# Marcatili's propagation constant far from cutoff

**Lecturer:** Take a rectangular core of index $n_1$, width $w$ along $x$ and height $h$ along $y$, in a uniform cladding of index $n_2<n_1$. Light travels along $z$. The quasi-TE mode has its main electric field along $x$, the width direction. With vacuum wavenumber $k_0$ and

$$s=\frac{1}{k_0\sqrt{n_1^2-n_2^2}},$$

the claim is

$$\beta^2=k_0^2n_1^2-\left[\frac{p\pi}{w+2s\,n_2^2/n_1^2}\right]^2-\left[\frac{q\pi}{h+2s}\right]^2,\qquad p,q=1,2,\dots$$

**Student:** Before I accept that, what are you assuming?

**Lecturer:** Five premises.

1. Both media are lossless, isotropic and nonmagnetic, and each is homogeneous.
2. Fields vary as $e^{i(\beta z-\omega t)}$, and $H_x=0$.
3. $H_y$ is a product of a function of $x$ and a function of $y$ in the core and in the four cladding regions that share a face with it. The four corner regions are left out.
4. On the horizontal faces $y=\pm h/2$ we match $H_y$ and $H_z$, and we accept whatever mismatch remains in $E_x$ and $E_z$.
5. The mode is far from cutoff, in a sense I will make precise.

Premises 2 to 4 define Marcatili's model. Premise 5 turns its equations into a closed formula.

## The fields from one component

**Student:** You set $H_x$ to zero by decree. Can the rest still satisfy Maxwell's equations inside each region?

**Lecturer:** Yes, and we can construct it. From $\nabla\cdot\mathbf H=0$ with $H_x=0$,

$$\partial_yH_y+i\beta H_z=0\quad\Rightarrow\quad H_z=\frac{i}{\beta}\,\partial_yH_y .$$

Ampère's law reads $\nabla\times\mathbf H=-i\omega\varepsilon\mathbf E$ with $\varepsilon=\varepsilon_0n^2$, so $\mathbf E=\frac{i}{\omega\varepsilon}\nabla\times\mathbf H$. Its components are

$$E_x=\frac{i}{\omega\varepsilon}\left(\partial_yH_z-i\beta H_y\right)=\frac{1}{\omega\varepsilon\beta}\left(\beta^2-\partial_y^2\right)H_y,$$

$$E_y=-\frac{i}{\omega\varepsilon}\,\partial_xH_z=\frac{1}{\omega\varepsilon\beta}\,\partial_x\partial_yH_y,\qquad E_z=\frac{i}{\omega\varepsilon}\,\partial_xH_y .$$

Faraday's law remains. Let $H_y$ obey the Helmholtz equation

$$(\partial_x^2+\partial_y^2-\beta^2+k_0^2n^2)H_y=0$$

in each region. Then $H_z$, being a derivative of $H_y$, obeys it too. Since $\nabla\cdot\mathbf H=0$,

$$\nabla\times\mathbf E=\frac{i}{\omega\varepsilon}\nabla\times\nabla\times\mathbf H=-\frac{i}{\omega\varepsilon}\nabla^2\mathbf H=\frac{i}{\omega\varepsilon}k_0^2n^2\mathbf H=i\omega\mu_0\mathbf H,$$

where the last step uses $k_0^2n^2=\omega^2\mu_0\varepsilon$. Within each region the fields are therefore a solution. The approximation sits at the boundaries.

**Student:** Then write down $H_y$.

**Lecturer:** In the core,

$$H_y=A\,f(x)\,g(y)\,e^{i(\beta z-\omega t)},$$

$$f=\cos\!\left[k_xx-(p-1)\tfrac{\pi}{2}\right],\qquad g=\cos\!\left[k_yy-(q-1)\tfrac{\pi}{2}\right].$$

The shift makes $f$ even for odd $p$ and odd for even $p$, because $f(-x)=(-1)^{p-1}f(x)$. The same holds for $g$ and $q$. Matching at the right wall then settles the left wall, and matching at the top settles the bottom.

To the right of the core, keep $g(y)$ and replace $f$ by a decaying exponential $f(w/2)\,e^{-\gamma_x(x-w/2)}$. Above the core, keep $f(x)$ and replace $g$ by $g(h/2)\,e^{-\gamma_y(y-h/2)}$.

The Helmholtz equation gives one relation per region:

$$\begin{aligned}
\text{core:}\quad &\beta^2+k_x^2+k_y^2=k_0^2n_1^2,\\
\text{right:}\quad &\beta^2-\gamma_x^2+k_y^2=k_0^2n_2^2,\\
\text{above:}\quad &\beta^2+k_x^2-\gamma_y^2=k_0^2n_2^2 .
\end{aligned}$$

Subtract the second and the third from the first:

$$\gamma_x^2=\frac{1}{s^2}-k_x^2,\qquad \gamma_y^2=\frac{1}{s^2}-k_y^2 .$$

## The vertical walls

**Student:** The mode is called quasi-TE. So why does the claimed formula put an index ratio, which I know from TM slabs, into the width?

**Lecturer:** Because the name refers to the chip plane, while the boundary condition refers to the wall. The main electric field $E_x$ is parallel to the chip plane but normal to the walls $x=\pm w/2$. Let us see what those walls demand.

The tangential components there are $H_y,H_z,E_y,E_z$. Continuity of $H_y$ gives continuity of $H_z=(i/\beta)\partial_yH_y$, since both sides share $g(y)$. Continuity of $E_z$ requires $\frac{1}{n^2}\partial_xH_y$ to be continuous, and then $E_y$, which is proportional to $\frac{1}{n^2}\partial_y\partial_xH_y$, is continuous as well. All four conditions reduce to two, and both are met along the side faces.

Write $\theta_x=k_xw/2-(p-1)\pi/2$. The value of $f$ already matches. The derivative condition is

$$-\frac{k_x}{n_1^2}\sin\theta_x=-\frac{\gamma_x}{n_2^2}\cos\theta_x
\quad\Rightarrow\quad
\tan\theta_x=\frac{n_1^2}{n_2^2}\,\frac{\gamma_x}{k_x}.$$

The right side is positive. We label the modes so that $0<\theta_x<\pi/2$; a shift of $\theta_x$ by $\pi$ amounts to a change of $p$ by 2. With $r=n_2^2/n_1^2$,

$$\theta_x=\frac{\pi}{2}-\arctan\frac{r k_x}{\gamma_x}
\quad\Rightarrow\quad
k_xw=p\pi-2\arctan\frac{r k_x}{\gamma_x}.$$

**Student:** Does that equation have one solution for each $p$, or several?

**Lecturer:** Move the arctangent to the left. The sum $k_xw+2\arctan(rk_x/\gamma_x)$ rises monotonically from $0$ to $w/s+\pi$ as $k_x$ goes from $0$ to $1/s$. It passes $p\pi$ once if $(p-1)\pi<w/s$.

## The horizontal faces

**Student:** On the top face you said you would accept a mismatch. That sounds like a licence to get any answer.

**Lecturer:** So let us calculate the mismatch. On $y=h/2$, premise 4 asks for continuous $H_y$ and continuous $H_z=(i/\beta)\partial_yH_y$. There is no index factor in either condition. With $\theta_y=k_yh/2-(q-1)\pi/2$,

$$k_y\sin\theta_y=\gamma_y\cos\theta_y
\quad\Rightarrow\quad
k_yh=q\pi-2\arctan\frac{k_y}{\gamma_y}.$$

Now test $E_x$. In the core $\partial_y^2H_y=-k_y^2H_y$, and above it $\partial_y^2H_y=+\gamma_y^2H_y$. The region relations then give

$$\begin{aligned}
\text{core:}\quad &E_x\propto\frac{\beta^2+k_y^2}{n_1^2}H_y=\left(k_0^2-\frac{k_x^2}{n_1^2}\right)H_y,\\
\text{above:}\quad &E_x\propto\frac{\beta^2-\gamma_y^2}{n_2^2}H_y=\left(k_0^2-\frac{k_x^2}{n_2^2}\right)H_y,
\end{aligned}$$

with the same prefactor. The jump, relative to the core value, is

$$\delta_x=\frac{k_x^2\,(1/n_2^2-1/n_1^2)}{k_0^2-k_x^2/n_1^2}.$$

**Student:** And $E_z$? It has $1/n^2$ in front of $\partial_xH_y$, and $\partial_xH_y$ is continuous there.

**Lecturer:** Correct, so $E_z$ jumps by the factor $n_1^2/n_2^2$. Compare the amplitude of that jump along the face with the amplitude of $E_x$ on the core side:

$$\delta_z=\frac{\beta k_x}{\beta^2+k_y^2}\left(\frac{n_1^2}{n_2^2}-1\right).$$

Since $k_x/k_0=k_xs\sqrt{n_1^2-n_2^2}$, at fixed indexes $\delta_x$ is of second order in the small quantity $k_xs$, and $\delta_z$ is of first order. Both vanish in the limit that premise 5 describes.

**Student:** What about the corners you threw away?

**Lecturer:** The core field at a corner, relative to its peak, is $\cos\theta_x\cos\theta_y$. From the two matching equations, $\cos\theta_x=\sin\arctan(rk_x/\gamma_x)$, which is $rk_xs$ to first order, and likewise $\cos\theta_y$ is $k_ys$ to first order. The corner amplitude is therefore

$$\delta_c=r\,k_xk_y\,s^2,$$

a second-order quantity.

## Far from cutoff

**Student:** Now make premise 5 precise. Cutoff of what?

**Lecturer:** Of the guided mode. It is reached when $\beta=k_0n_2$. From the core relation,

$$\beta^2-k_0^2n_2^2=\frac{1}{s^2}-k_x^2-k_y^2,$$

so cutoff means $(k_x^2+k_y^2)s^2=1$. Far from cutoff means $(k_x^2+k_y^2)s^2\ll1$. Then $k_xs$ and $k_ys$ are both small, and $\gamma_x$ and $\gamma_y$ both tend to $1/s$. The length $s$ is thus the limiting distance over which the cladding field falls by a factor $e$.

Set $u=k_xs$. Then $k_x/\gamma_x=u/\sqrt{1-u^2}$. With

$$\frac{u}{\sqrt{1-u^2}}=u+\frac{u^3}{2}+\dots,\qquad \arctan v=v-\frac{v^3}{3}+\dots,$$

we obtain

$$\arctan\frac{ru}{\sqrt{1-u^2}}=ru+\left(\frac r2-\frac{r^3}{3}\right)u^3+O(u^5).$$

"Leading order in field penetration" means that we keep the term $ru$. The matching equation becomes linear:

$$k_xw=p\pi-2r\,k_xs
\quad\Rightarrow\quad
k_x=\frac{p\pi}{w+2s\,n_2^2/n_1^2}.$$

For the height the same expansion holds with $r=1$:

$$k_yh=q\pi-2k_ys
\quad\Rightarrow\quad
k_y=\frac{q\pi}{h+2s}.$$

Insert both into $\beta^2=k_0^2n_1^2-k_x^2-k_y^2$, and the claimed formula follows.

**Student:** You linearised, yet you left $s$ in the denominator. Why not expand that too and write $k_x\approx(p\pi/w)(1-2rs/w)$?

**Lecturer:** Because the first term dropped from the matching equation is cubic in $u$. The unexpanded fraction solves the linear equation, so for fixed $p$ its relative error against the matching equation is of order $(s/w)^3$. Expanding it as you propose would introduce an error of order $(s/w)^2$.

**Student:** In which direction does the dropped term push $\beta$?

**Lecturer:** Keep it for a moment:

$$k_x(w+2rs)=p\pi-\left(r-\frac{2r^3}{3}\right)(k_xs)^3+\dots$$

For $0<r\le1$ the bracket is positive. To this order the closed formula therefore overestimates $k_x$, and with $r=1$ it overestimates $k_y$. It underestimates $\beta$ relative to the matching equations.

**Student:** I still want a picture for the factor $n_2^2/n_1^2$. The cladding field decays over $s$ on every side. Why is the core not widened by $s$ on every side?

**Lecturer:** Because the widening measures where the *core* field would reach zero if continued past the wall. At a vertical wall the slope just inside is $n_1^2/n_2^2$ times the slope just outside. A steeper line reaches zero sooner:

$$\frac{|f|}{|f'_{\text{inside}}|}=\frac{n_2^2}{n_1^2}\,\frac{1}{\gamma_x}\;\to\;\frac{n_2^2}{n_1^2}\,s .$$

At a horizontal face the slope of $H_y$ is continuous, so the distance tends to $s$. The formula is that of a box with perfectly reflecting walls, displaced outward by these two distances.

## A nitride core at one wavelength

**Student:** Then put numbers in, and include the mismatches.

**Lecturer:** Take a model silicon nitride waveguide with a core 2000 nm wide and 800 nm high, at a vacuum wavelength of 1064 nm. The core index 2.0 and the cladding index 1.45 are assumed, so the results are the model's. We want the fundamental quasi-TE mode, $p=q=1$.

The penetration length is $s=$ 123 nm, and $n_2^2/n_1^2=$ 0.526. The effective box measures

- width: $w+2s\,n_2^2/n_1^2=$ 2129 nm,
- height: $h+2s=$ 1046 nm.

Divide the formula by $k_0^2$ and write $n_{\text{eff}}=\beta/k_0$:

$$n_{\text{eff}}^2=n_1^2-\frac{k_x^2}{k_0^2}-\frac{k_y^2}{k_0^2}.$$

| Quantity | Value |
|---|---|
| $k_x^2/k_0^2$ | 0.0624 |
| $k_y^2/k_0^2$ | 0.259 |
| $n_{\text{eff}}$ | 1.9180 |
| $\beta$ | 1.1326 × 10⁷ m⁻¹ |

**Student:** Is this mode far from cutoff?

**Lecturer:** The measure $(k_x^2+k_y^2)s^2$ is 0.169, against 1 at cutoff. Solving the two matching equations numerically, with their arctangents intact, gives $n_{\text{eff}}=$ 1.9188. The closed formula lies below it by 7.8 × 10⁻⁴, in the direction we derived.

The effective index $n_{\text{eff}}$ of the fundamental mode is plotted against the core height $h$, from the closed formula and from the matching equations, with the width held at 2000 nm, the wavelength at 1064 nm, and the indexes at 2.0 and 1.45. For tall cores the two curves nearly coincide. As the core gets thinner and the mode approaches cutoff, the closed formula falls increasingly below the matching equations.

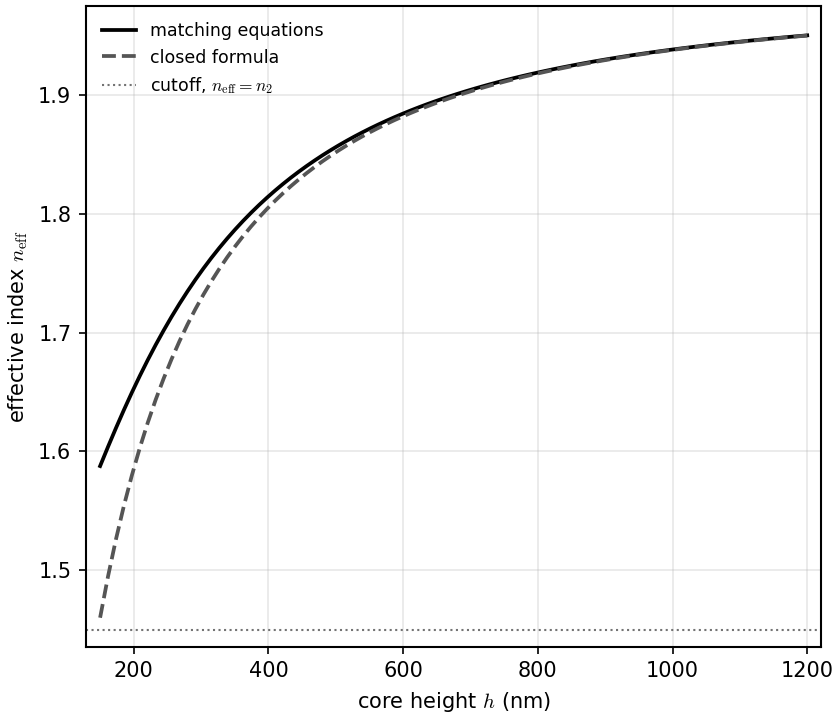

**Student:** And the boundary conditions you let slip?

**Lecturer:** On the horizontal faces the jump in $E_x$ is $\delta_x=$ 0.0143, and the jump in $E_z$ is $\delta_z=$ 0.110, both relative to $E_x$ in the core as defined above. The corner amplitude is $\delta_c=$ 0.0352. Within the stated premises, the propagation constant of this model waveguide is $\beta=$ 1.133 × 10⁷ m⁻¹.